How the solid echo of coupled proton pairs responds to six changes

I apply the sequence 90°x – τ – 90°y to a cluster of protons and read the signal a time t after the second pulse. At t = τ a fraction Λ of the initial signal is missing. I want the sign and size of the change in Λ when I lengthen the delay, separate the proton pairs, shorten each pair, tilt the field, add an unlike spin or misset the second pulse. I first derive Λ, then predict each response before I compute it.

Premises

The n protons are like spins ½ at fixed positions with a common resonance frequency. I work on resonance in the rotating frame, with the secular dipolar coupling of the high-field limit, instantaneous pulses and no spin–lattice relaxation. The initial state is the high-temperature one, whose spin-dependent part is proportional to I_z. Hamiltonians are in units of angular frequency.

I write x_j, y_j, z_j for the spin components of proton j, with [x_j, y_j] = i z_j, and I_x, I_y, I_z for their sums. Then

H_z = Σ_(j<k) b_jk (2 z_j z_k − x_j x_k − y_j y_k),
b_jk = ½ d_jk (1 − 3cos²θ_jk),   d_jk = μ₀γ²ħ/(4π r_jk³).   (1)

Here γ is the gyromagnetic ratio, r_jk the distance between two protons and θ_jk the angle between their connecting line and the field.

I choose the sense of the first pulse so that it produces I_y. The second pulse is P = exp(−iφI_y), with φ = 90° until I say otherwise. With U(t) = exp(−iH_z t), the normalised signal and the loss are

E(t, τ) = Tr(I_y W I_y W†)/Tr(I_y²),   W = U(t) P U(τ),   Λ = 1 − E(τ, τ).   (2)

Why an echo forms

Let H_x and H_y be the operator (1) with the weight 2 moved to the x or the y product. Then H_x + H_y + H_z = 0 and [H_y, I_y] = 0. I define L_α B = [H_α, B] and the scalar product (B|C) = Tr(B†C)/Tr(I_y²), under which each L_α is Hermitian. The second pulse leaves I_y unchanged and turns H_z into H_x, so

E(t, τ) = (I_y| exp(−iL_z t) exp(−iL_x τ) |I_y).   (3)

Since L_y I_y = 0 and the three Hamiltonians sum to zero,

L_z I_y = −L_x I_y = A,   A = −3i Σ_(j<k) b_jk (x_j z_k + z_j x_k).   (4)

The first step of the evolution is therefore reversed by the pulse. The squared norm of A is the like-spin second moment, M₂ = (A|A) = (9/(2n)) Σ_(j<k) b_jk².

For a single pair the next commutator closes the algebra: L_z A = ω²I_y and L_x A = −ω²I_y, with ω = 3b/2 and (A|A) = ω². Hence

exp(−iL_x τ) I_y = I_y cos ωτ + i(A/ω) sin ωτ,

and exp(+iL_z t) I_y has the same form with t in place of τ. Their scalar product is

E(t, τ) = cos[(3/4) d (3cos²θ − 1)(t − τ)].   (5)

This is exact within the premises. An isolated pair has Λ = 0 for any delay, length and orientation.

What survives with many spins

In the basis of z eigenstates H_z and H_x are real and I_y is imaginary. Complex conjugation of the real number E then gives E(−t, −τ) = E(t, τ), so terms of odd total degree vanish.

I expand (3) and use (4) wherever a single L_x or L_z stands next to I_y. The second-order term is −M₂(t − τ)²/2. With M₄ = (I_y|L_z⁴|I_y), the fourth-order terms in t⁴, t³τ, tτ³ and τ⁴ are those of M₄(t − τ)⁴/24. The term in t²τ² contains (L_z²I_y|L_x²I_y), which I write as M₄ − K. Thus

E = 1 − M₂(t − τ)²/2 + M₄(t − τ)⁴/24 − K t²τ²/4 + sixth order.   (6)

The operators L_z²I_y and L_x²I_y both have squared norm M₄, and their difference is (L_z + L_x)A = −L_y A. It follows that K = ½ (L_y A|L_y A), which cannot be negative.

To evaluate L_y A, I note that a term of H_y commutes with a term of A if the two share both spins or neither. If they share the one spin k,

[2 y_j y_k − x_j x_k − z_j z_k, x_k z_l + z_k x_l] = i(2Q_j + Q_k).

Here Q_j = y_j(x_k x_l − z_k z_l), and Q_k and Q_l follow by permuting the labels within the triangle jkl. Summing over the six orderings of each triangle gives

L_y A = 6 Σ_(j<k<l) T_jkl (Q_j + Q_k + Q_l),
T_jkl = b_jk b_kl + b_kl b_jl + b_jl b_jk.   (7)

Each triangle contributes six three-spin products. All these products are mutually orthogonal, with squared norm 1/(16n). So K = (27/(4n)) Σ T_jkl², and

Λ = (27/16) (τ⁴/n) Σ_(j<k<l) T_jkl² + O(τ⁶).   (8)

For short delays the maximum of (6) lies at t − τ = −Kτ³/(2M₂). This shift alters the height at order τ⁶, so (8) also describes the decay of the echo maximum. The loss requires three spins, and its leading term is built from products of two couplings that share a spin.

The reference case

My model is a hydrogen-decorated defect in a silicon crystal, with four protons at the corners of a rectangle. The short sides are two pairs of assumed length r = 0.25 nm, an assumed distance R = 0.4 nm apart. I take γ = gμ_N/ħ, with μ_N the nuclear magneton and an assumed g = 5.6. The defects share one orientation, do not couple to each other and have no other spins nearby. All numbers below belong to this model.

I call the couplings along the pair, across the gap and along the diagonal b₁, b₂ and b₃. The diagonal has length ρ = √(r² + R²). All four triangles contain these same three couplings, so

Λ ≈ (27/16) T²τ⁴,   T = b₁(b₂ + b₃) + b₂b₃,
M₂ = (9/4)(b₁² + b₂² + b₃²).   (9)

With the field normal to the rectangle all couplings are positive. Divided by 2π, they are 3.86, 0.943 and 0.575 kHz. The term b₁(b₂ + b₃) supplies a fraction 0.915 of T.

I choose τ = 10 μs, for which τ√M₂ = 0.379. Equation (9) gives the short-time value Λ = 0.00108. Evaluating (2) with the 16 × 16 spin matrices, without expansion in time, gives what I call the full value, Λ = 0.00103. Without the second pulse, the fraction lost at the same instant would be 0.270.

Each change below starts from this case. I quote short-time results relative to the short-time reference and full results relative to the full reference.

Change 1: I double the delay

Prediction. The pulse cancels the quadratic term at t = τ and leaves the quartic one. The loss should grow by a factor of 16, provided both delays are short enough for (9).

Calculation. At τ = 20 μs the full loss is 0.0141, which is 13.7 times the reference. The terms beyond fourth order bring the factor below 16 at this delay.

Change 2: I move the pairs apart

Prediction. Increasing R weakens b₂ and b₃ and leaves b₁ alone. Every term of T is positive and gets smaller, so the echo must rise at short delays. For R ≫ r, b₃ approaches b₂ and b₂/b₁ = (r/R)³ is small, so T ≈ 2b₁b₂ and Λ ∝ r⁻⁶R⁻⁶. For an assumed new distance of 0.5 nm, this scaling predicts a factor 0.262.

Calculation. Equation (9) gives a factor 0.276, and the full value is 0.278. The second moment, dominated by b₁, keeps a fraction 0.946 of its value. The echo loss thus responds much more strongly to the distance between pairs than the second moment does.

Change 3: I shorten each pair

Prediction. By (5), the coupling within a pair causes no loss by itself. In (9), however, it multiplies the couplings to the other pair. Shortening r raises b₁ and b₃ at fixed b₂, so T grows and the echo must fall. For an assumed new length of 0.2 nm, the r⁻⁶ scaling predicts a factor 3.81.

Calculation. Equation (9) gives a factor 4.02, and the full value is 3.56. The stronger coupling raises τ√M₂ to 0.720, and the two factors now differ by more than in change 2. The coupling b₁ refocuses completely in an isolated pair, yet by (9) it increases the short-time loss when all three couplings are positive.

Change 4: I tilt the field

I turn the field by an angle β from the normal towards the direction of the pair axes. By (1), b₁ is multiplied by 1 − 3sin²β, b₂ is unchanged, and both diagonal couplings are multiplied by 1 − 3(r/ρ)² sin²β. Equation (9) still applies. Since (r/ρ)² = 0.281 is below 1/3, b₃ stays positive.

Prediction. At sin²β = 1/3, or β = 35.3°, the coupling b₁ vanishes, but T = b₂b₃ is still positive. At a somewhat larger angle the negative b₁ should cancel this remainder and remove the fourth-order loss. At β = 90°, b₁ has reversed and doubled. That alone would multiply the square of the term b₁(b₂ + b₃) by 4, but b₂ + b₃ has shrunk, though by less than half because b₃ < b₂. Keeping just this term of T, I expect Λ to grow by a factor between 1 and 4.

Calculation. The condition T = 0 reads b₁ = −b₂b₃/(b₂ + b₃) and is met at β = 36.7°. None of the three couplings vanishes there, yet the full loss at my delay is zero to ten decimal places. At β = 90°, T is negative, equation (9) gives a factor 1.52, and the full value is 1.38. The response to a tilt is therefore not monotonic: the loss disappears at one angle and exceeds the reference at 90°.

How does the loss vary between these angles? I plot the short-time result (9) against β at fixed r = 0.25 nm and R = 0.4 nm, with the three full values at τ = 10 μs as points, each relative to its own reference. The curve falls to zero at β = 36.7°, where T changes sign, and then climbs to 1.52 with the field along the pair axes, somewhat above the full value of 1.38.

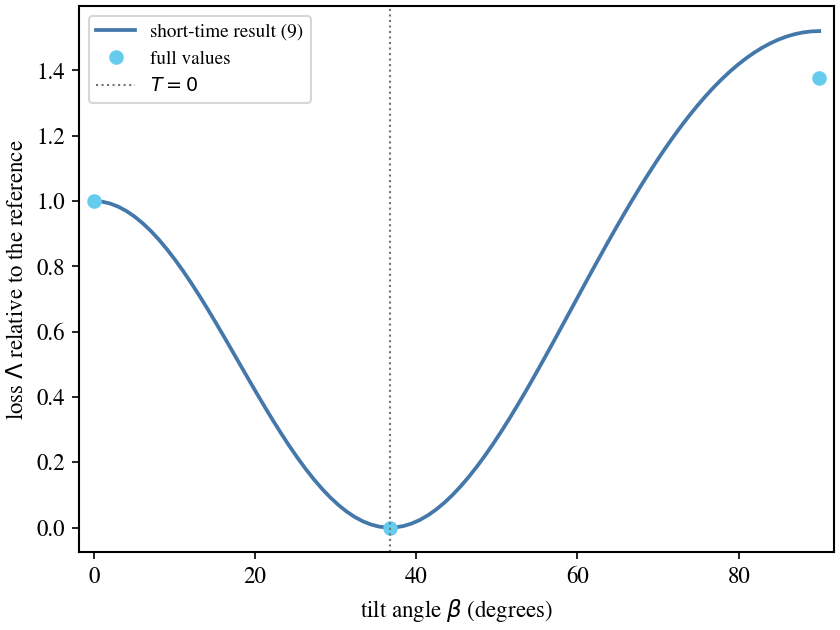

Change 5: I add an unlike spin

I add a spin S = ½ that the pulses do not touch. Its secular coupling is Σ_j c_j z_j S_z, with c_j = μ₀γγ_S ħ(1 − 3cos²θ_j)/(4π r_j³). Here γ_S is its gyromagnetic ratio, and r_j and θ_j describe the line from S to proton j.

Prediction. Each proton now sees a static offset ±c_j/2. The offset turns part of y_j into x_j, and the second pulse puts that part along z, where it gives no signal. This dephasing is not reversed. I expect the echo to fall by about (c_j τ/2)², averaged over the protons.

Calculation. The new coupling adds −i Σ c_j x_j S_z to L_z I_y and +i Σ c_j z_j S_z to L_x I_y. These operators are orthogonal to each other and to A. Each has the squared norm M₂(IS) = (1/(4n)) Σ c_j². They produce no term in tτ, so

E = 1 − M₂(t − τ)²/2 − M₂(IS)(t² + τ²)/2 + fourth order.   (10)

The loss at t = τ acquires the term M₂(IS)τ². For τ → 0 the maximum moves forward to t/τ = M₂/[M₂ + M₂(IS)].

I place S at the centre of the rectangle and give it an assumed g factor of 1. All four couplings are then c/2π = 1.64 kHz, and the limiting position of the maximum is t/τ = 0.982. The new term is 0.00267. Adding it to the reference value (9), with any change in the τ⁴ term left out, gives a factor 3.47. For the full value I average (2) over S_z = ±½ and find a factor 3.59. Although M₂(IS) is just 0.0186 of M₂, its term exceeds the whole like-spin loss at this delay.

Change 6: I misset the second pulse

Prediction. The reversal (4) needs φ = 90°. An error ε in this angle leaves part of A unreversed, so a loss of order M₂τ² should return. The echo is complete at second order when ε = 0, and E cannot exceed 1. I therefore expect an added loss of order ε²M₂τ² for either sign of the error.

Calculation. The pulse turns x_j z_k + z_j x_k into

(x_j z_k + z_j x_k) cos 2φ + (x_j x_k − z_j z_k) sin 2φ.

The second part is orthogonal to A, so (A|PAP†) = M₂ cos 2φ. Expanding (2) gives

E = 1 − M₂(t² + τ² + 2tτ cos 2φ)/2 + fourth order.   (11)

At t = τ the added loss is 2M₂τ² cos²φ = 2M₂τ² sin²ε. For φ = 85° it equals 0.00218. Adding it to the reference value (9), again with any change in the τ⁴ term left out, gives a factor 3.02, and the full value is 2.99.

Changes 2 to 4 alter the coefficient of τ⁴, whereas changes 5 and 6 create a term in τ². The delay therefore separates the two groups. In the limit τ → 0, doubling it multiplies the loss by 16 in the first group, provided T ≠ 0, and by 4 in the second.